# Best sensing instant and word-length limit of a resistive content-addressable memory

A content-addressable memory compares a search word with every stored word at once. Each stored word has one match line, and the voltage left on that line after a short discharge tells whether the word matches. Two questions follow: at which instant should the line be sensed, and how many cells may share it?

## Premises and conventions

1. A match line carries $N$ cells, all in parallel between the line and ground. During a search a cell connects one resistive element to the line. This element has the low conductance $G_{\rm off}$ if the stored bit matches the searched bit, and the high conductance $G_{\rm on}>G_{\rm off}>0$ if it does not.
2. The elements are ohmic and keep their state during the search.
3. The line is one node of capacitance $C$, without series resistance. It is precharged to $V$ and released at $t=0$. No other current flows to or from it.
4. $C$ and $V$ are the same for a matching and a mismatching word.

The two words to be told apart are the full match and the word with a single mismatch. Their line conductances are

$$G_0=N G_{\rm off},\qquad G_1=G_{\rm on}+(N-1)G_{\rm off}.$$

Define the ratios

$$r=\frac{G_1}{G_0},\qquad K=\frac{G_{\rm on}}{G_{\rm off}},\qquad x=r-1=\frac{K-1}{N}.$$

The last equality follows from $G_1-G_0=G_{\rm on}-G_{\rm off}$, divided by $N G_{\rm off}$. Since $K>1$, we have $x>0$ and $r>1$.

## Step 1: the discharge and the voltage gap

Charge conservation on the line gives $C\,dU/dt=-GU$ with $U(0)=V$, so $U(t)=V e^{-Gt/C}$. The gap between the match and the single mismatch is

$$\Delta(t)=V\left(e^{-G_0t/C}-e^{-G_1t/C}\right).$$

A word with $j$ mismatches has the conductance $G_0+j(G_{\rm on}-G_{\rm off})$, which grows with $j$. At any $t>0$ its voltage is therefore at or below that of the single mismatch when $j\ge1$. A threshold that separates the match from one mismatch also separates it from every larger number of mismatches, so the single mismatch is the worst case.

## Step 2: the best instant

Differentiate the gap and take out a common factor:

$$\frac{d\Delta}{dt}=\frac{V}{C}\,e^{-G_0t/C}\left[G_1e^{-(G_1-G_0)t/C}-G_0\right].$$

The factor before the bracket is positive. The bracket starts at $G_1-G_0>0$, decreases strictly with time and tends to $-G_0<0$. It therefore crosses zero once, from positive to negative, and the gap has a single maximum there. Setting the bracket to zero gives $e^{(G_1-G_0)t/C}=G_1/G_0=r$, hence

$$\boxed{t^*=\frac{C\ln r}{G_1-G_0}=\frac{C\ln r}{G_{\rm on}-G_{\rm off}}}$$

## Step 3: the height of the peak

At $t^*$ the exponent of the matching line is

$$\frac{G_0t^*}{C}=\frac{G_0\ln r}{G_1-G_0}=\frac{\ln r}{r-1},$$

so the matching line stands at $U_0^*=V r^{-1/(r-1)}$. The mismatching line is lower by the factor $e^{-(G_1-G_0)t^*/C}=1/r$, so $U_1^*=U_0^*/r$. Their difference is

$$\boxed{\Delta^*=V\left(1-\frac1r\right)r^{-1/(r-1)}}$$

The capacitance has dropped out. It sets the time scale, while the peak height depends on $V$ and $r$. The height formula thus remains valid if $C$ changes with the word length.

With $r=1+x$ and $1-1/r=x/(1+x)$, the height becomes a function of one variable:

$$\frac{\Delta^*}{V}=g(x)=x\,(1+x)^{-(1+1/x)},\qquad x=\frac{K-1}{N}.$$

## Step 4: a longer word has a smaller gap

Take the logarithm,

$$\ln g=\ln x-\left(1+\frac1x\right)\ln(1+x),$$

and differentiate:

$$\frac{d\ln g}{dx}=\frac1x+\frac{\ln(1+x)}{x^2}-\frac{1+1/x}{1+x}.$$

Because $(1+1/x)/(1+x)=1/x$, the first and last terms cancel:

$$\frac{d\ln g}{dx}=\frac{\ln(1+x)}{x^2}>0.$$

So $g$ rises strictly with $x$. At fixed $K$, $x$ falls as $N$ rises, and the best gap shrinks with every added cell.

The limits of $g$ are also needed. Writing

$$g(x)=\frac{x}{1+x}\,e^{-\ln(1+x)/x}$$

and using $\ln(1+x)/x\to0$ for $x\to\infty$ gives $g\to1$. For $x\to0$ the same quotient tends to 1, so $g\to0$.

## Step 5: the long-word law, with bounds

To see how $g$ vanishes for long words, bound the logarithm from both sides for $x>0$:

$$\frac{x}{1+x}<\ln(1+x)<\frac12\left[(1+x)-\frac1{1+x}\right].$$

All three expressions are zero at $x=0$. The middle one minus the left one has the derivative $x/(1+x)^2>0$. The right one minus the middle one has the derivative

$$\frac12\left[1+\frac1{(1+x)^2}\right]-\frac1{1+x}=\frac{x^2}{2(1+x)^2}>0.$$

Both differences are therefore positive for $x>0$. The right-hand bound equals $x(2+x)/[2(1+x)]$. Multiplying the whole chain by $1+1/x=(1+x)/x$ gives

$$1<\left(1+\frac1x\right)\ln(1+x)<1+\frac x2.$$

Change the sign, exponentiate and multiply by $x$:

$$\frac{x}{e}\,e^{-x/2}<g(x)<\frac{x}{e}.$$

When $N\gg K$, $x$ is small and the two bounds close on each other:

$$\boxed{\Delta^*\simeq\frac{V\,(G_{\rm on}-G_{\rm off})}{e\,N\,G_{\rm off}}\qquad(N\gg G_{\rm on}/G_{\rm off})}$$

If also $G_{\rm on}\gg G_{\rm off}$, this becomes $V G_{\rm on}/(eNG_{\rm off})$. Since $1-e^{-x/2}<x/2$, the true peak lies below the boxed estimate by a fraction smaller than $x/2$.

## Step 6: the word-length limit

Let the sense amplifier need a voltage difference $\delta$ on either side of its threshold. With the threshold midway between $U_0^*$ and $U_1^*$, each side receives $\Delta^*/2$. The condition for a correct decision is then

$$g\!\left(\frac{K-1}{N}\right)\ge m,\qquad m=\frac{2\delta}{V},\qquad 0<m<1.$$

Because $g$ is continuous and rises strictly from 0 to 1, the equation $g(x_m)=m$ has one root $x_m$. The condition is equivalent to $(K-1)/N\ge x_m$, so the largest permitted word length is

$$\boxed{N_{\max}=\left\lfloor\frac{K-1}{x_m}\right\rfloor,\qquad x_m(1+x_m)^{-(1+1/x_m)}=m}$$

provided $x_m\le K-1$; otherwise not even one cell satisfies the condition.

Two design rules follow:

- **A quick ceiling.** The bound $g(x)<x/e$ gives $x_m>em$, so $N_{\max}<(K-1)/(em)$. No root has to be computed for this estimate.
- **The required conductance ratio.** For a prescribed $N$, the same condition reads $K\ge1+Nx_m$. The required ratio grows linearly with word length.

## Step 7: the sensing instant when each cell adds capacitance

Suppose each cell contributes a capacitance $c$, so that $C=Nc$. Since $G_{\rm on}-G_{\rm off}=xNG_{\rm off}$, the best instant becomes

$$t^*=\frac{c}{G_{\rm off}}\,\frac{\ln(1+x)}{x}.$$

The derivative of $\ln(1+x)/x$ is $[x/(1+x)-\ln(1+x)]/x^2$, which is negative by the left-hand bound of Step 5. The best instant therefore moves later as the word grows, and it approaches $c/G_{\rm off}$ from below.

## Numerical illustration: a model array of Ag/GeSe$_2$ cells

Consider a model match line with cells of the Ag/GeSe$_2$ type, a given conductance ratio $K=$ 10⁶ and a given word length $N=$ 1024. The remaining parameters are assumed:

- on-state conductance $G_{\rm on}=$ 100 µS
- capacitance per cell $c=$ 0.1 fF
- precharge voltage $V=$ 0.1 V
- required difference on either side of the threshold $\delta=$ 10 mV

The results belong to this model.

**Conductances.** The off-state conductance is $G_{\rm off}=G_{\rm on}/K=$ 100 pS. The matching line has $G_0=$ 0.102 µS and the line with one mismatch has $G_1=$ 100.1 µS. Their ratio is $r=$ 977.6.

**Best instant.** With $C=Nc=$ 102 fF, the line should be sensed at $t^*=$ 7.05 ns.

**Voltages.** At that instant the matching line stands at 99.3 mV and the mismatching line at 0.102 mV. The gap is 99.2 mV, or 99.2 % of the precharge voltage. The midway threshold lies at 49.7 mV.

**Which formula applies.** Here $N$ is smaller than $K$, so the premise of the long-word law is not met. Inserting the numbers anyway would give 35.9 V, more than the precharge voltage. The full expression of Step 3 must be used.

**Word-length limit.** The requirement is $m=2\delta/V=$ 0.200, and the root is $x_m=$ 0.734. The limit, rounded to three figures, is $N_{\max}=$ 1.36 × 10⁶ cells. The quick ceiling gives 1.84 × 10⁶ cells, which lies above it as derived. At the limit the best instant has moved to 750 ns.

The full peak gap levels off near the precharge voltage for short words, whereas the long-word law keeps rising above it. Both are plotted against the word length $N$ at fixed $K=$ 10⁶ and $V=$ 0.1 V, and they merge when $N\gg K$. The full curve falls to the required gap $2\delta=$ 20 mV at $N_{\max}$, while the long-word law reaches it only at a larger $N$, the quick ceiling.

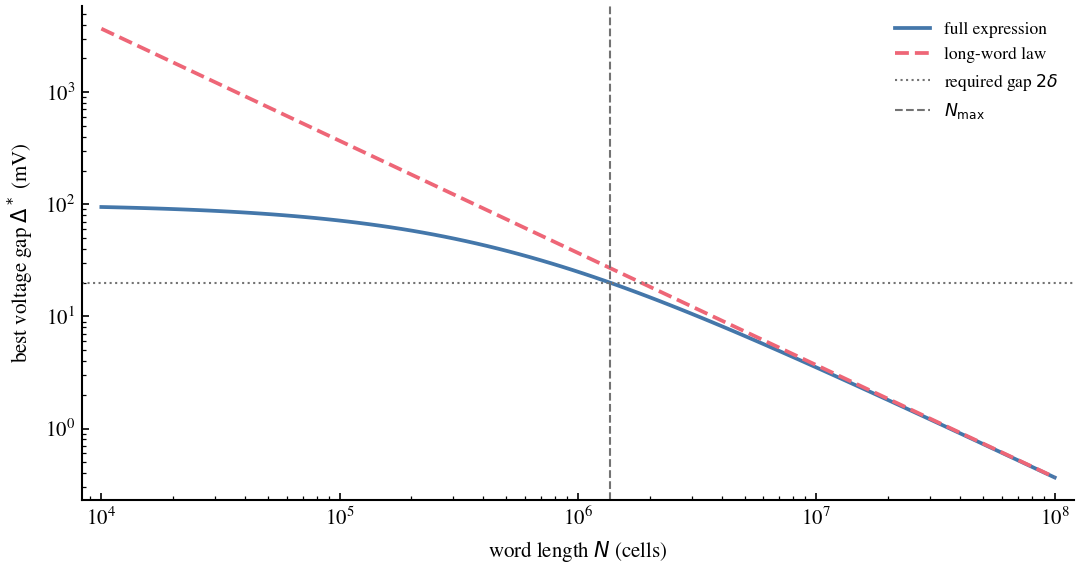

**Required ratio.** For the word of 1024 cells, the same sense amplifier needs $K\ge$ 753. The given ratio exceeds this by a factor of 1330. Under the stated premises, the conductance ratio therefore does not limit this word length.